## Schottky barrier from the saturation current

### Problem

A round metal contact of area $A$ on an n-type semiconductor carries a current $I$ at a junction voltage $V$. Electrons cross the barrier by thermionic emission.

**(a)** Derive the electron flux from the semiconductor into the metal and identify the Richardson constant $A_r$.

**(b)** Derive the current-voltage relation for a barrier that varies linearly with voltage, and show how the saturation current $I_s$ follows from two readings.

**(c)** Express the zero-bias barrier $\phi_0$ through $I_s$.

**(d)** Find the error in $\phi_0$ when the product $AA_r$ is wrong by a factor $f$. Compare it with the effects of errors in $I_s$ and in the temperature.

**(e)** The barrier falls linearly with temperature. Find what a plot of $\ln(I_s/T^2)$ against $1/T$ yields, and reconcile it with the result of (d).

**(f)** Evaluate the barrier and its prefactor error for a model of a Ni/Au contact on n-type GaN. The contact radius is 0.1 mm and the temperature is 300 K. The made-up readings are 3.3 × 10⁻⁸ A at 0.3 V and 1.3 × 10⁻⁶ A at 0.4 V.

### Premises and conventions

The elementary charge $q$ is positive. The voltage $V$ is positive when the metal is positive with respect to the semiconductor, and positive current flows from the metal into the semiconductor. The Fermi levels $E_m$ of the metal and $E_s$ of the semiconductor bulk then obey

$$E_s-E_m=qV .$$

The barrier height $\phi$ is a voltage. The quantity $q\phi$ is the energy of the conduction-band maximum $E_t$ near the interface, measured from the metal Fermi level:

$$q\phi=E_t-E_m .$$

The derivation uses six premises.

1. The conduction band has one minimum, spin degeneracy 2 and an isotropic effective mass $m$. At the plane of the barrier maximum the electron energy is $E=E_t+\hbar^2k^2/(2m)$, where $\mathbf k$ is the wavevector.
2. At this plane, states that move toward the metal are occupied according to $E_s$. States that move toward the semiconductor are occupied according to $E_m$. Both populations have the temperature $T$.
3. Each electron that crosses the plane completes its passage. Tunnelling below the maximum and hole current are absent.
4. The barrier lies many $k_BT$ above both Fermi levels, so that Maxwell-Boltzmann occupation replaces Fermi-Dirac occupation.
5. The barrier is uniform over the area $A$, and $V$ contains no voltage drop across a series resistance.
6. Over the voltages used, from zero to the highest reading, $\phi(V)=\phi_0+\beta V$ with a constant $\beta<1$.

### Solution to (a): the emitted flux

Let $z$ point from the semiconductor toward the metal. An electron with wavevector component $k_z$ has the velocity

$$v_z=\frac{1}{\hbar}\frac{\partial E}{\partial k_z}=\frac{\hbar k_z}{m}.$$

Per unit volume, the number of states in $d^3k$ is $2\,d^3k/(2\pi)^3$, where the 2 counts the spin. Each occupied state contributes $qv_z$ to the magnitude of the current density. The states moving toward the metal have $k_z>0$, so their contribution is

$$J_{s\to m}=\frac{2q}{(2\pi)^3}\int_{-\infty}^{\infty}\!dk_x\int_{-\infty}^{\infty}\!dk_y\int_0^{\infty}\!dk_z\;\frac{\hbar k_z}{m}\,e^{-(E-E_s)/k_BT}.$$

The energy is a sum of three squares, so the exponential factorises. With $a=\hbar^2/(2mk_BT)$,

$$J_{s\to m}=\frac{2q}{(2\pi)^3}\,e^{-(E_t-E_s)/k_BT}\left(\int_{-\infty}^{\infty}e^{-ak_x^2}dk_x\right)^{2}\frac{\hbar}{m}\int_0^\infty k_z e^{-ak_z^2}dk_z .$$

The squared Gaussian integral is

$$\left(\sqrt{\frac{\pi}{a}}\right)^2=\frac{2\pi mk_BT}{\hbar^2}.$$

The remaining integral follows from the substitution $s=ak_z^2$:

$$\frac{\hbar}{m}\int_0^\infty k_z e^{-ak_z^2}dk_z=\frac{\hbar}{m}\,\frac{1}{2a}=\frac{k_BT}{\hbar}.$$

The mass has cancelled in the normal direction. It survives through the two transverse directions, which count the states parallel to the interface. Multiplication of the factors gives

$$J_{s\to m}=\frac{qm(k_BT)^2}{2\pi^2\hbar^3}\,e^{-(E_t-E_s)/k_BT}.$$

With $h=2\pi\hbar$ this becomes

$$J_{s\to m}=A_rT^2e^{-(E_t-E_s)/k_BT},\qquad A_r=\frac{4\pi qmk_B^2}{h^3}.$$

The constant $A_r$ is proportional to the effective mass of the semiconductor. Under the premises, the metal enters the flux through the barrier height and contributes no separate factor to $A_r$.

**Check of premise 4.** Write $x=e^{-(E-E_F)/k_BT}$, where $E_F$ is the Fermi level of the population in question. The Fermi-Dirac occupation is $x/(1+x)$, whereas the calculation used $x$. The relative excess with respect to the value used is

$$\frac{x-x/(1+x)}{x}=\frac{x}{1+x}<x .$$

For all states at the plane, $x$ is at most $e^{-(E_t-E_F)/k_BT}$. The Maxwell-Boltzmann flux therefore exceeds the Fermi-Dirac flux by a fraction smaller than this exponential. Part (f) evaluates the bound.

### Solution to (b): current and extrapolation

The definitions of $\phi$ and $V$ give

$$E_t-E_s=(E_t-E_m)-(E_s-E_m)=q(\phi-V).$$

The flux into the metal is thus $A_rT^2e^{-q(\phi-V)/k_BT}$. The opposite flux has the same integral, with $E_m$ in place of $E_s$ and the other half of the $k_z$ axis. Its magnitude is

$$J_{m\to s}=A_rT^2e^{-q\phi/k_BT}.$$

Electrons that enter the metal carry negative charge in the $+z$ direction. The conventional current then points from the metal into the semiconductor and is positive. The difference of the two fluxes, multiplied by the area, gives

$$I=AA_rT^2e^{-q\phi(V)/k_BT}\left(e^{qV/k_BT}-1\right).$$

At $V=0$ the two fluxes cancel, as equilibrium requires.

Insert $\phi(V)=\phi_0+\beta V$ and define

$$I_s=AA_rT^2e^{-q\phi_0/k_BT}.$$

The voltage-dependent part of the barrier leaves the factor $e^{-q\beta V/k_BT}$. Taking $e^{qV/k_BT}$ out of the bracket yields

$$I=I_s\,e^{q(1-\beta)V/k_BT}\left(1-e^{-qV/k_BT}\right).$$

With the ideality factor $n=1/(1-\beta)$,

$$I=I_s\,e^{qV/(nk_BT)}\left(1-e^{-qV/k_BT}\right).$$

The last bracket contains no $n$. Division by it produces an exponential without an additive term. For nonzero $V$, define the reduced current

$$K=\frac{I}{1-e^{-qV/k_BT}}=I_s e^{qV/(nk_BT)}.$$

A plot of $\ln K$ against $V$ is a straight line, with currents expressed in one fixed unit. Its slope is $q/(nk_BT)$, and its intercept at $V=0$ is $\ln I_s$.

Let two forward readings give $K_1$ at $V_1$ and $K_2$ at $V_2$, with $V_2>V_1>0$. Their ratio eliminates $I_s$:

$$\frac{K_2}{K_1}=e^{q(V_2-V_1)/(nk_BT)}
\quad\Longrightarrow\quad
n=\frac{q(V_2-V_1)}{k_BT\ln(K_2/K_1)}.$$

Extrapolation from $V_1$ to zero gives

$$I_s=K_1e^{-qV_1/(nk_BT)}=K_1\left(\frac{K_1}{K_2}\right)^{V_1/(V_2-V_1)}.$$

This intercept contains the barrier at zero bias. The voltage dependence of the barrier has gone into the slope.

### Solution to (c): the barrier

Division of the definition of $I_s$ by $AA_rT^2$ gives

$$\frac{I_s}{AA_rT^2}=e^{-q\phi_0/k_BT}.$$

Both sides are positive and dimensionless. The logarithm therefore exists, and

$$\boxed{\;\phi_0=\frac{k_BT}{q}\ln\frac{AA_rT^2}{I_s}\;}$$

The product $AA_rT^2$ is a current, because $A_r$ is a current density divided by the square of a temperature. The result is the height of the actual band maximum at zero bias. Any rounding of the band that lowers this maximum is already contained in $\phi_0$.

### Solution to (d): errors in the inputs

**Prefactor.** Let $AA_r$ denote the true product and let the evaluation use $fAA_r$, with $f>0$. The saturation current and the temperature are correct. The reported barrier is

$$\phi_0'=\frac{k_BT}{q}\ln\frac{fAA_rT^2}{I_s}
=\phi_0+\frac{k_BT}{q}\ln f .$$

The error is therefore

$$\boxed{\;\Delta\phi=\phi_0'-\phi_0=\frac{k_BT}{q}\ln f\;}$$

No expansion in a small quantity was made, so the formula holds for every positive $f$. A product that is too large gives a barrier that is too high. A product that is too small gives a barrier that is too low. Factors $f$ and $1/f$ give errors of equal magnitude and opposite sign.

The error does not depend on $\phi_0$ or on $I_s$. Relative to the barrier it is

$$\frac{\Delta\phi}{\phi_0}=\frac{\ln f}{\ln(AA_rT^2/I_s)}.$$

The prefactor error is weak when the saturation current lies many powers of $e$ below $AA_rT^2$, since the denominator counts these powers.

Three sources of $f$ follow from the formula.

- An effective mass wrong by a factor $f_m$ makes $A_r$ wrong by the same factor, so $f=f_m$.
- A radius wrong by a factor $f_r$ makes the area wrong by $f_r^2$. The barrier error is then $2(k_BT/q)\ln f_r$.
- If premise 3 is relaxed so that a constant fraction $\theta$ of each flux crosses, the true prefactor is $\theta AA_r$. An evaluation with $AA_r$ has $f=1/\theta$ and overstates the barrier by $(k_BT/q)\ln(1/\theta)$.

**Saturation current.** If the value used for $I_s$ is too large by a factor $g$, the argument of the logarithm is divided by $g$. Together with a prefactor error this gives

$$\Delta\phi=\frac{k_BT}{q}\left(\ln f-\ln g\right).$$

The two errors cancel when $f=g$, because the barrier depends on the ratio of prefactor to saturation current.

**Temperature.** At fixed $I_s$, $A$ and $A_r$, the product rule gives

$$\frac{\partial\phi_0}{\partial T}
=\frac{k_B}{q}\ln\frac{AA_rT^2}{I_s}+\frac{k_BT}{q}\,\frac{2}{T}
=\frac{\phi_0}{T}+\frac{2k_B}{q}.$$

The temperature multiplies the whole logarithm, whereas the prefactor stands inside it. A temperature error therefore scales with the barrier itself through the first term.

**The converse.** Solving the boxed error formula for $f$ gives

$$f=e^{q\Delta\phi/k_BT}.$$

The factor $f$ thus grows exponentially with the barrier error $\Delta\phi$. A barrier can be well determined by a poorly known $A_r$, while an attempt to infer $A_r$ from a given barrier amplifies the barrier's error.

### Solution to (e): the temperature plot

Let $A$ and $A_r$ be independent of temperature, and let the zero-bias barrier obey

$$\phi_0(T)=\phi_c-\gamma T$$

with constants $\phi_c$ and $\gamma>0$. The saturation current divided by $T^2$ is

$$\frac{I_s}{T^2}=AA_r\,e^{-q(\phi_c-\gamma T)/k_BT}
=\left(AA_re^{q\gamma/k_B}\right)e^{-q\phi_c/k_BT}.$$

The temperature has cancelled in the term with $\gamma$. In fixed units, $\ln(I_s/T^2)$ is therefore a straight line in $1/T$. Its slope is $-q\phi_c/k_B$, and its intercept is

$$\ln(AA_r)+\frac{q\gamma}{k_B}.$$

The slope yields $\phi_c$, the linear extrapolation of the barrier to $T=0$. It does not yield the barrier $\phi_0(T)$ at the measurement temperature. The intercept yields an apparent prefactor that is too large by

$$f=e^{q\gamma/k_B}.$$

The error formula of (d) reconciles the two evaluations. If the apparent prefactor is inserted into the barrier formula at temperature $T$, the shift is

$$\Delta\phi=\frac{k_BT}{q}\,\frac{q\gamma}{k_B}=\gamma T .$$

The evaluation then returns $\phi_0(T)+\gamma T=\phi_c$, which is the barrier from the slope. With the true $AA_r$, the same saturation current returns $\phi_0(T)$. A straight temperature plot consequently does not prove that its intercept is the true prefactor.

### Solution to (f): a model Ni/Au contact on n-type GaN

The model assigns the semiconductor an assumed isotropic effective mass of 0.2 free-electron masses. The barrier found below is the barrier of this model with the stated made-up readings.

**Prefactor.** The area is $A=\pi r^2$, which gives 3.14 × 10⁻⁴ cm². The formula for $A_r$ gives 24.0 A cm⁻² K⁻². At 300 K the product $AA_rT^2$ is 680 A, and the thermal voltage $k_BT/q$ is 25.9 mV.

**Saturation current.** The two reduced currents are 3.30 × 10⁻⁸ A and 1.30 × 10⁻⁶ A. Their ratio gives the ideality factor $n$ = 1.05, and hence $\beta$ = 0.0503. The extrapolation to zero voltage gives $I_s$ = 5.40 × 10⁻¹³ A.

The reduced current $K$ stays on a straight line down to its intercept $I_s$, whereas the current $I$ bends below this line and falls toward zero at small voltages. Both are plotted on a logarithmic scale against $V$ for the model contact at 300 K, with $n$ and $I_s$ fixed at the values from the two readings. At the readings, shown as points, the two curves are indistinguishable.

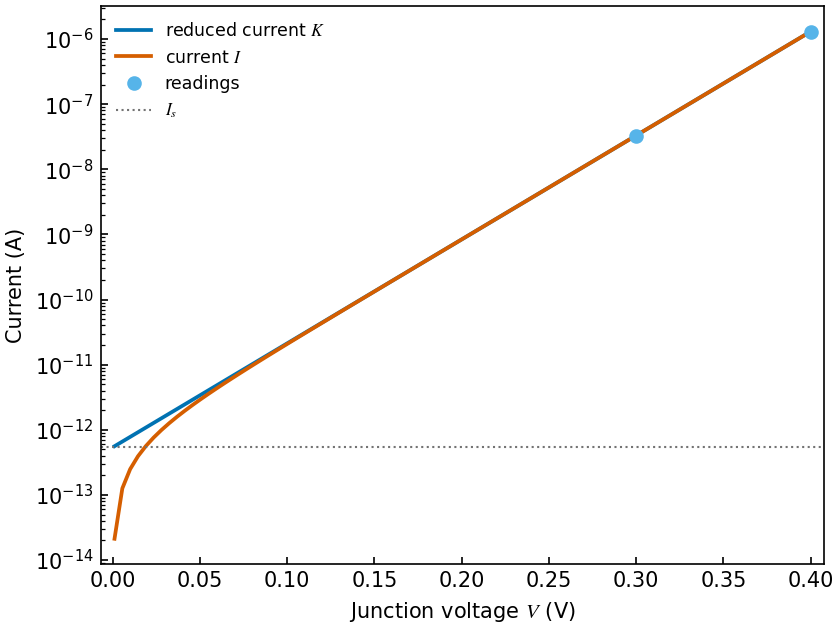

**Barrier.** The logarithm $\ln(AA_rT^2/I_s)$ is 34.8. Multiplication by the thermal voltage gives

$\phi_0$ = 0.899 V.

**Occupation check.** The larger of the two Maxwell-Boltzmann bounds belongs to the semiconductor population at the higher voltage. It is $e^{-q(\phi(V_2)-V_2)/k_BT}$ = 1.9 × 10⁻⁹. Each flux is therefore overstated by less than this fraction.

**Prefactor error.** The table lists the shift and the reported barrier when the product $AA_r$ used is $f$ times the model's true product.

| $f$ | $\Delta\phi$ (mV) | Reported barrier (V) |
|---:|---:|---:|
| 1/2 | -17.9 | 0.881 |
| 1 | 0 | 0.899 |
| 2 | 17.9 | 0.917 |
| 5 | 41.6 | 0.940 |
| 10 | 59.5 | 0.958 |

A factor of 2 in $AA_r$ changes the reported barrier by 2.0 per cent. A shift of 100 mV would require a prefactor wrong by a factor of 47.9. At fixed $I_s$, the temperature sensitivity is 3.17 mV per kelvin.